Wedge opening of a bonded wafer pair: comments in the margin

1. At "G = 3 E d² h³/(16 a⁴)": what the letters mean.
Two equal wafers, each of thickness h and Young's modulus E, are bonded face to face. A blade pushed in from the edge holds the faces a distance d apart along the line where it touches them. The crack runs from that contact line to the crack tip, and a is the distance between the two lines. G is the elastic energy released per unit of newly opened bond area. All forces, stiffnesses and energies below are taken per unit width along the crack front, so a force P has the unit N/m and an energy U has the unit J/m.

2. At "slender-beam theory": the premises behind the phrase.
(i) The wafers are homogeneous, isotropic and linear elastic. The thin oxide on each bonded face is counted as part of the thickness h and given the same modulus E.
(ii) Each wafer is flat when free, so the pair stores no bending energy before the blade enters.
(iii) Cross-sections stay plane and perpendicular to the bent midplane, and the thickness does not change. Shear deformation is thereby set to zero.
(iv) Slopes are small, and each quantity is kept to its leading order in the slope.
(v) The bonded part does not open at all ahead of the crack tip.
(vi) The blade contact is frictionless, the crack front is straight, and no load other than the blade contact acts.
(vii) The specimen is a strip whose stress across the width is zero. Comment 6 replaces this premise for a wide plate.

3. At "each wafer is lifted by d/2": where the half comes from.
The wafers are equal and the blade is free to settle midway between them. The whole arrangement is then its own mirror image in the bond plane. A linear elastic problem of this kind has one equilibrium shape, apart from rigid motion, so the shape shares the mirror symmetry. The two faces move away from the bond plane by the same amount u. Their separation at the blade is 2u = d, hence

u = d/2.

The energy turns out to be proportional to u². Inserting d in place of d/2 would therefore make G four times too large.

4. At "the beam is clamped at the crack tip": why both conditions hold.
Let x run from the crack tip (x = 0) to the blade contact (x = a), and let v(x) be the displacement of the upper wafer away from the bond plane. In the bonded part, x < 0, symmetry keeps the interface in its plane. By premises (iii) and (v) the midplane of the wafer keeps its distance from the interface, so v = 0 throughout that part. Its slope is zero there too. A jump of slope at x = 0 would mean an infinite curvature, which a finite bending moment cannot produce. Displacement and slope are thus continuous, and

v(0) = 0, v′(0) = 0.

The clamp is a consequence of symmetry and of the unyielding bond, with no outside fixture involved.

5. At "bending stiffness E h³/12": the integral.
Let z be the height above the midplane of one wafer. Plane sections give a bending strain of magnitude z v″ at height z. With zero stress across the width, the stress along the strip has magnitude E z v″. Its moment about the midplane is

M = ∫ E z² v″ dz from −h/2 to h/2 = B v″, with B = E h³/12.

The strain is measured from the midplane because the axial force on the section vanishes to leading order, and the integral of E z over the thickness is zero. The thickness to insert is that of one wafer: in the cracked part the two wafers bend separately.

6. At "for a full wafer use the plate modulus": the replacement for premise (vii).
Suppose the specimen is so held that the strain across its width is zero. Call the stress along the crack direction σ₁ and the stress across the width σ₂. Hooke's law with Poisson's ratio ν gives

0 = (σ₂ − ν σ₁)/E, hence σ₂ = ν σ₁,
ε₁ = (σ₁ − ν σ₂)/E = (1 − ν²) σ₁/E.

The ratio σ₁/ε₁ is E/(1 − ν²). Every later step uses E through B, so under this premise E is replaced by E/(1 − ν²) in the final formula and nothing else changes. The same readings then give a G larger by the factor 1/(1 − ν²).

7. At "a is measured from the blade contact": why contact, and where it lies.
A frictionless line contact transmits a force but no moment. The piece of wafer behind the contact, towards the outer edge, carries no load. Its bending moment is zero, so it is straight and stores no energy. The beam that matters ends at the contact line, and its end condition is v″(a) = 0.

For a blade with parallel flat sides, the opened wafers rise away from those sides behind the first point of touch. Contact is therefore at the front corner of the full thickness. If the blade has a bevelled front whose half-angle exceeds the wafer slope at the contact, the bevel falls away from the wafer faster than the wafer descends towards the crack tip. Contact is then at the shoulder where the bevel ends, and the sharp edge lies ahead of it, inside the crack.

8. At "the deflection is P a³/(3B)": the two integrations.
The blade pushes each wafer outwards with a force P per unit width. At position x this force has the lever arm a − x, so

B v″ = P (a − x).

Integrating once with v′(0) = 0 gives

v′ = (P/B)(a x − x²/2).

Integrating again with v(0) = 0 gives

v = (P/B)(a x²/2 − x³/6).

At the contact this becomes u = P a³/(3B), or P = 3 B u/a³. Eliminating P leaves the shape in terms of the imposed opening:

v(x) = (u/2)(3x²/a² − x³/a³).

The slope at the contact follows as

θ = v′(a) = 3u/(2a) = 3d/(4a).

9. At "the stored energy is": from strain to energy, and from one wafer to two.
The elastic energy per volume is half of stress times strain, E z² (v″)²/2. Integration over the thickness gives B (v″)²/2 per unit area of wafer. From comment 8, v″ = 3u(a − x)/a³. The energy of one wafer is therefore

U₁ = (B/2)(9u²/a⁶) ∫ (a − x)² dx from 0 to a
= (B/2)(9u²/a⁶)(a³/3)
= 3 B u²/(2a³).

The work done while the blade force rises in proportion to the displacement gives the same value: P u/2 = 3 B u²/(2a³). Two wafers store

U = 2U₁ = 3 B u²/a³.

With B = E h³/12 and u = d/2,

U = 3 (E h³/12)(d²/4)/a³ = E h³ d²/(16 a³).

10. At "differentiate with respect to a": what is held fixed, and why there is a minus sign.
Let the crack advance by da while the blade stays where it is. The contact line does not move and the opening d does not change. A stationary, frictionless blade does no work, so the energy given to the newly opened area comes from the wafers alone:

G da = −dU at fixed d.

Since U varies as a⁻³,

G = −∂U/∂a = 3U/a = 3 E d² h³/(16 a⁴).

This is the stated result. The area opened per unit width is da, although two surfaces appear. The one crack advance draws on the energy of both wafers, which is why U and not U₁ is differentiated.

11. At "the result does not depend on the loading": the fixed-force version.
Suppose instead that P is held constant. The stored energy of both wafers, written in P, is

U = 2 · P u/2 = P² a³/(3B),

and it grows with a. The minus sign of comment 10 cannot simply be carried over, because the loads now do work. Their potential energy is −2P u = −2P² a³/(3B). The total is

Π = U − 2P u = −P² a³/(3B),

and G = −∂Π/∂a at fixed P = P² a²/B. Inserting P = 3 B u/a³ gives G = 9 B u²/a⁴. With B = E h³/12 and u = d/2 this is 3 E d² h³/(16 a⁴) again. The stored energy rises by as much as it falls in the fixed-opening case; the loads supply twice that amount, and the difference is released.

12. At "the blade is pushed in": an independent check through the pushing force.
Move the blade slowly by ds towards the bonded part and let the crack tip keep its distance a. The bent shape is carried along unchanged, and the straight overhang merely becomes longer. The stored energy stays constant, so all the work of the pushing force goes into opening the bond. If f is the pushing force per unit width, then f ds = G ds, or f = G.

The force f can also be found from statics. A frictionless contact force is perpendicular to the wafer face, which is tilted by θ. Its component along the blade is Pθ for each wafer, to leading order in the slope. Both wafers resist the insertion, so

f = 2Pθ = 2 · (3 B u/a³) · (3u/(2a)) = 9 B u²/a⁴.

This equals the G of comment 11, without any derivative with respect to crack length.

13. At "the crack stops where G equals the bond energy": the conditions hidden in this sentence.
Let Γ be the energy needed to open a unit area of the annealed bond, taken as uniform over the area and independent of crack speed. At fixed d, the sum of the elastic energy and the energy spent on opening is U(a) + Γ a, up to a constant. Its derivative is Γ − G. Its second derivative is 12U/a², which is positive. There is thus a single equilibrium length, and it is a minimum. A shorter crack has G > Γ and grows; as it grows, G falls until it equals Γ.

The sum U(a) + Γ a has a single minimum, at a = 15 mm, where the fall of the elastic energy balances the rise of the energy spent on opening. The three energies are plotted against a at the fixed opening d = 0.1 mm, for wafers with h = 0.7 mm and an assumed E = 160 GPa, and for a bond with Γ = 2.03 J/m².

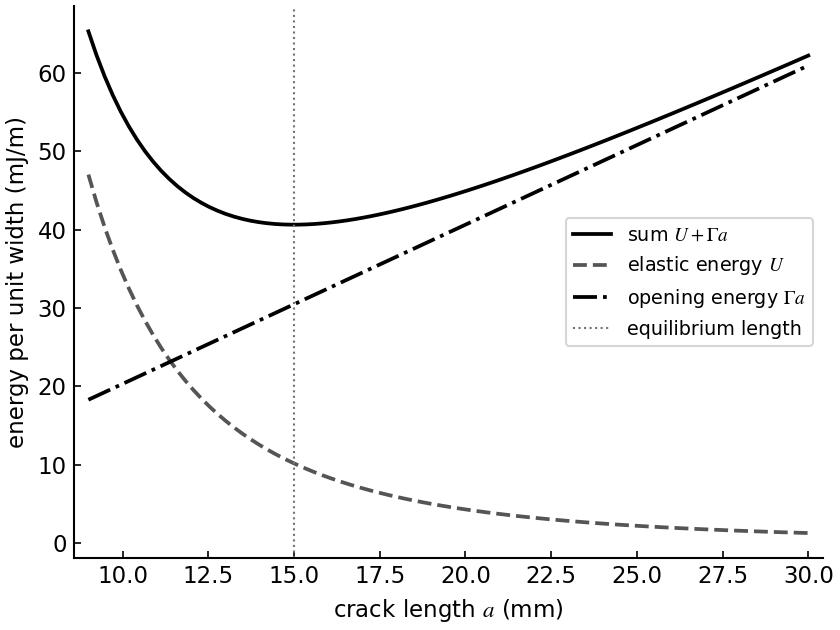

A crack at rest proves less by itself. If the opened faces do not rebond, a crack longer than the equilibrium length also stays at rest, with G < Γ. The equality needs a further premise: the blade is advanced slowly, the crack follows it without overshoot, and a is read at the end of that advance with the blade still in place. Under this premise

Γ = 3 E d² h³/(16 a⁴).

14. At "bond energy" and "surface energy": a factor of two in the naming.
Γ refers to a unit of bonded area. Opening that area creates two faces. If the energy is assigned equally to them, each face receives γ = Γ/2, so that

γ = 3 E d² h³/(32 a⁴).

Both formulas describe the same measurement. A quoted value has a meaning only together with the statement of which area is counted.

15. At "errors in a count four times": the sign and the next term.
Taking the logarithm of the result and differentiating gives, for small relative changes,

dG/G = dE/E + 2 dd/d + 3 dh/h − 4 da/a.

In the second term, dd is the change of d. The minus sign in the last term means that a crack length read too long gives a bond energy that is too small. For a reading a(1 + r), where a is the true length, the calculated value is G(1 + r)⁻⁴. Its expansion begins

(1 + r)⁻⁴ = 1 − 4r + 10r² − …

The quadratic term has the same sign for both signs of r. Equal errors in the two directions therefore do not give equal errors in G: to this order, reading too short raises G by more than reading too long lowers it.

16. At "measure from the blade edge": the cost of the wrong origin.
If the sharp edge of a bevelled blade lies a distance s ahead of the contact line, a length measured from the edge is a − s. The calculated bond energy is then

G (1 − s/a)⁻⁴,

which is too large. To first order the relative excess is 4s/a. For a given blade s is fixed, so repeating the reading does not average this error away. Adding s to each reading removes it.

17. At "insert the numbers": an oxide-to-oxide bond after annealing.
Take a model strip cut from an annealed pair of oxidised wafers. Each wafer has thickness h = 0.7 mm, its oxide included, and an assumed Young's modulus E = 160 GPa. The blade has thickness d = 0.1 mm. After slow insertion the crack length from the blade contact reads a = 15 mm. These are made-up readings, and premise (vii) applies.

The length-to-thickness ratio is a/h = 21.4, and the slope at the contact is θ = 3d/(4a) = 0.00500. The formula gives

Γ = 3 E d² h³/(16 a⁴) = 2.03 J/m²,

or γ = 1.02 J/m² for each of the two faces.

Now let the reading of a be uncertain by 0.3 mm in either direction, a relative error of 2.0 %. The linear rule predicts a change of 8.0 % in Γ. The full formula gives 1.88 J/m² for the longer crack, lower by 7.6 %, and 2.20 J/m² for the shorter one, higher by 8.4 %. The bond energy of this model strip thus lies between 1.88 and 2.20 J/m² when the crack length is the one uncertain input.